NOTES: A LEVEL AND E LEVEL COUPLED BY ONE e MODE, AND THE SHEET I LOST

Setting and conventions

My system is a model point defect in a two-dimensional semiconductor channel. The site has D3h symmetry, and the defect has one unpaired electron with two orbital levels, ²A2' and ²E'. Since A2' × E' = E', an e' vibration can couple the two levels linearly.

I write the two vibrational coordinates as x = r cos φ and y = r sin φ, with mass M, angular frequency ω and force constant K0 = Mω². The level energies at r = 0 are −D for A and +D for E, so D > 0 puts E above A and D < 0 puts E below A. I set G = |D|, half the separation.

The premises are:
– the linear coupling between A and E has strength F > 0;
– linear coupling inside the E pair is set to zero;
– anharmonic terms and spin-orbit coupling are left out.

I choose the E partners |X⟩ and |Y⟩ so that the coupling reads F(x|A⟩⟨X| + y|A⟩⟨Y|) plus its conjugate.

The assumed parameters are M = 12 amu, ħω = 30 meV, F = 0.9 eV/Å and G = 0.1 eV. They give K0 = 2.58 eV/Å². The combination W = F²/K0 sets the energy scale of the coupling, and here W = 0.314 eV.

The question: E lies below A, so D = −G. The defect sits at the minimum of its lowest sheet. How far above it, at the same geometry, is the next electronic sheet?

FIRST ATTEMPT. WRONG: it loses a sheet, and its answer must not be used.

(w1) I rotate the E pair to follow the distortion:
|ρ⟩ = cos φ |X⟩ + sin φ |Y⟩.
The coupling becomes F r (|A⟩⟨ρ| + |ρ⟩⟨A|).

(w2) On |A⟩ and |ρ⟩ the electronic matrix is

    −D    F r
    F r    D

with eigenvalues ±S, where S = √(D² + F²r²).

(w3) "The electronic problem is now 2×2, so the defect has two sheets, V± = K0r²/2 ± S."

(w4) The slope of the lower sheet is r(K0 − F²/S). It vanishes away from the centre at S = W, which needs G < W.

(w5) "The next sheet above the minimum is V+, so the first vertical gap is 2S = 2W = 627 meV. At the centre the ground state is single, with a gap 2G = 200 meV above it."

Wrong answer: 627 meV.

The symptom

I go back to r = 0. The coupling vanishes there, and the lower level is E', which has two states at −G. My list has one state at −G and one at +G. A state is missing from the ground level itself.

The trace says the same at every r. With the elastic energy K0r²/2 taken off each sheet, the three starting states have the sum −D + D + D = D. My two sheets add up to S − S = 0. The trace is unchanged by a rotation of the basis, so one sheet is missing and its electronic energy is D.

The faulty line

It is (w3). Rotating a pair of states gives a pair of states. The partner of |ρ⟩ is

|τ⟩ = −sin φ |X⟩ + cos φ |Y⟩.

The coupling does not act on |τ⟩, and I took "uncoupled" to mean "absent". Line (w2) is correct as a block of a larger matrix, and (w4) is correct for the lower sheet. Line (w5) inherits the fault.

Mended derivation

1. The sheets

In the fixed basis |A⟩, |X⟩, |Y⟩ the electronic matrix is

    −D     F x    F y
    F x     D      0
    F y     0      D

Its characteristic polynomial in z is (z − D)(z² − D² − F²r²). The three sheets are therefore

V− = K0r²/2 − S
Vτ = K0r²/2 + D
V+ = K0r²/2 + S.

Since S ≥ |D|, the uncoupled sheet lies between the other two or touches one of them. For D < 0 it touches the lower sheet at r = 0, which restores the twofold ground level there.

2. The trough

The slope of V− is r(K0 − F²/S). For |D| < W it is negative from the centre out to S = W and positive beyond. Setting D² + F²r0² = W² gives

r0² = F²/K0² − D²/F².

The energy V− does not depend on φ, so the minimum is a circle. With my parameters r0 = 0.330 Å. Putting r0 back into V− gives −(W² + D²)/(2W) for the bottom of the trough. For either sign of D, it lies (W − G)²/(2W) = 72.7 meV below the lower level at the centre.

3. The first vertical gap

At r0 the electronic energies are −W, D and +W. The next sheet above the trough is the uncoupled one, and

g = W + D.

For E below A this is W − G = 214 meV. This is the answer to the question.

Radius r runs along the horizontal axis of the plot, which shows the three sheets for E below A with G = 0.1 eV, F = 0.9 eV/Å and K0 = 2.58 eV/Å² held fixed. The uncoupled sheet Vτ touches V− at the centre and lies between V− and V+ everywhere else. At the marked trough radius r0 it is the first sheet above V−, and V+ lies much higher.

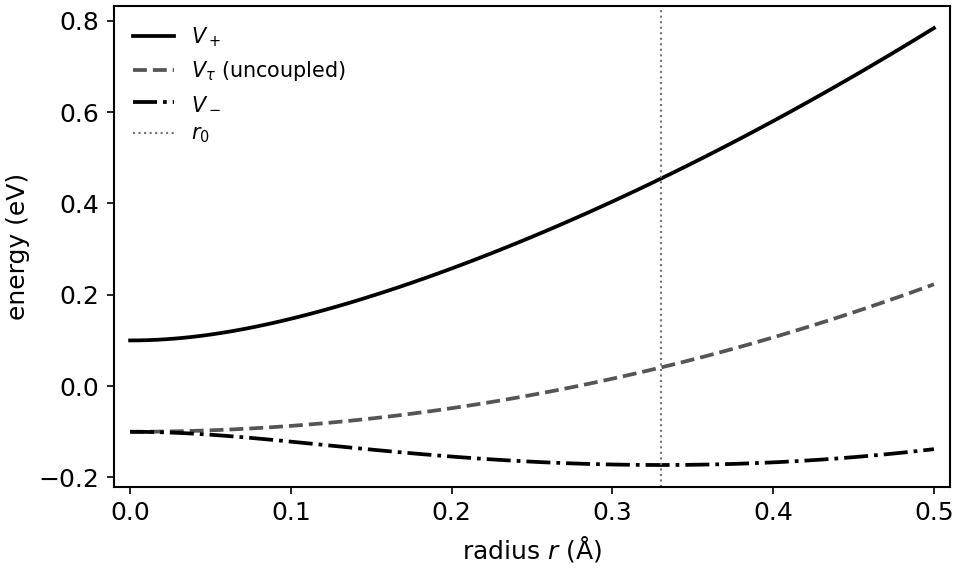

4. The sign of the electronic state

The real eigenvector of the lower sheet is

|L⟩ = a|A⟩ − s|ρ⟩,  a² = (S + D)/(2S),  s² = (S − D)/(2S).

Going round the trough, φ grows by 2π, |ρ⟩ returns to itself, and so does |L⟩. The derivative is ∂|L⟩/∂φ = −s|τ⟩, which is orthogonal to |L⟩. The state is thus carried round without a phase correction and comes back with the sign +1. There is no geometric phase.

The touching point for D < 0 does not change this. Near the centre the separation of the two lower sheets is S − G, which tends to F²r²/(2G). It opens quadratically in r, so the contact is not a cone.

The total wave function must be single-valued, and |L⟩ already is. The vibrational factor is therefore exp(imφ) with integer m.

5. Pseudorotation, with the third sheet kept

I freeze the radius at r0. The angular kinetic energy is −B ∂²/∂φ², with B = ħ²/(2M r0²) = 1.60 meV. On the lower sheet alone its expectation value is B(m² + s²). The term B s² is common to all m, so the levels measured from m = 0 are

E_m − E_0 = ħ²m²/(2M r0²).

The third sheet enters at the next order. With |τ'⟩ = −i|τ⟩,

−∂²/∂φ² (exp(imφ)|ρ⟩) = exp(imφ) [(m² + 1)|ρ⟩ + 2m|τ'⟩].

The matrix element between |L⟩ and |τ'⟩ is therefore −2Bms. The element between |L⟩ and the upper state is −Bas, which does not contain m. To second order in B,

E_m − E_0 = B m² (1 − 4B s²/g).

At r0 I have S = W, so s² = (W − D)/(2W). From r0² = (W² − D²)/(W K0) and K0 = Mω² I get B = (ħω)²W/[2(W² − D²)]. The bracket simplifies to

1 − (ħω/g)²,  g = W + D.

For E below A the correction is 1.97 percent. Diagonalising the full three-state matrix at r0 for m = 0 and m = 1 gives a reduction of 1.97 percent.

Size of the error

E below A, the case I started from:

First vertical gap at the trough
    two sheets (wrong):  627 meV
    three sheets:        214 meV
    excess:              W + G = 414 meV
    ratio:               2.94

Gap at the centre
    two sheets (wrong):  200 meV
    three sheets:        0, a twofold ground level

First pseudorotation step, m = 0 to m = 1
    two sheets:                    1.598 meV
    three sheets, second order:    1.566 meV

The two-sheet step equals B because |τ⟩, the state that carries the m-dependent correction, has been dropped.

The ratio of the wrong gap to the right one is 2W/(W − G). At fixed W it grows with G and diverges as G approaches W, where the trough shrinks to the centre. For three other assumed half separations, with F and K0 unchanged:

    G = 0.05 eV: right gap 264 meV, ratio 2.38
    G = 0.15 eV: right gap 164 meV, ratio 3.83
    G = 0.25 eV: right gap 63.5 meV, ratio 9.87

A below E, the same defect model with a ²A2' ground level at the centre:

Now D = +G. The sheets V− and V+ and the radius r0 depend on D², so they do not change. The uncoupled sheet moves up, and the first vertical gap is W + G = 414 meV. The two-sheet answer is still 627 meV, too large by W − G = 214 meV, a ratio of 1.52. At the centre the ground state is single and the gap is 2G, as the two-sheet picture says, but the upper level there has two states instead of one. The pseudorotation correction (ħω/g)² falls to 0.526 percent.

The order of the levels thus decides where the lost sheet does its damage. With A below, the excited level at the centre loses a state. With E below, the ground level loses one, and the false gap at the centre hides a degeneracy.

What I keep from this: after rotating a degenerate pair, I count the states and compare the trace before I name the first excited sheet. Under the premises above, the trough exists for |D| < F²/K0, its electronic state is single-valued, m is an integer, and the first vertical gap is F²/K0 + D with the sign of D included.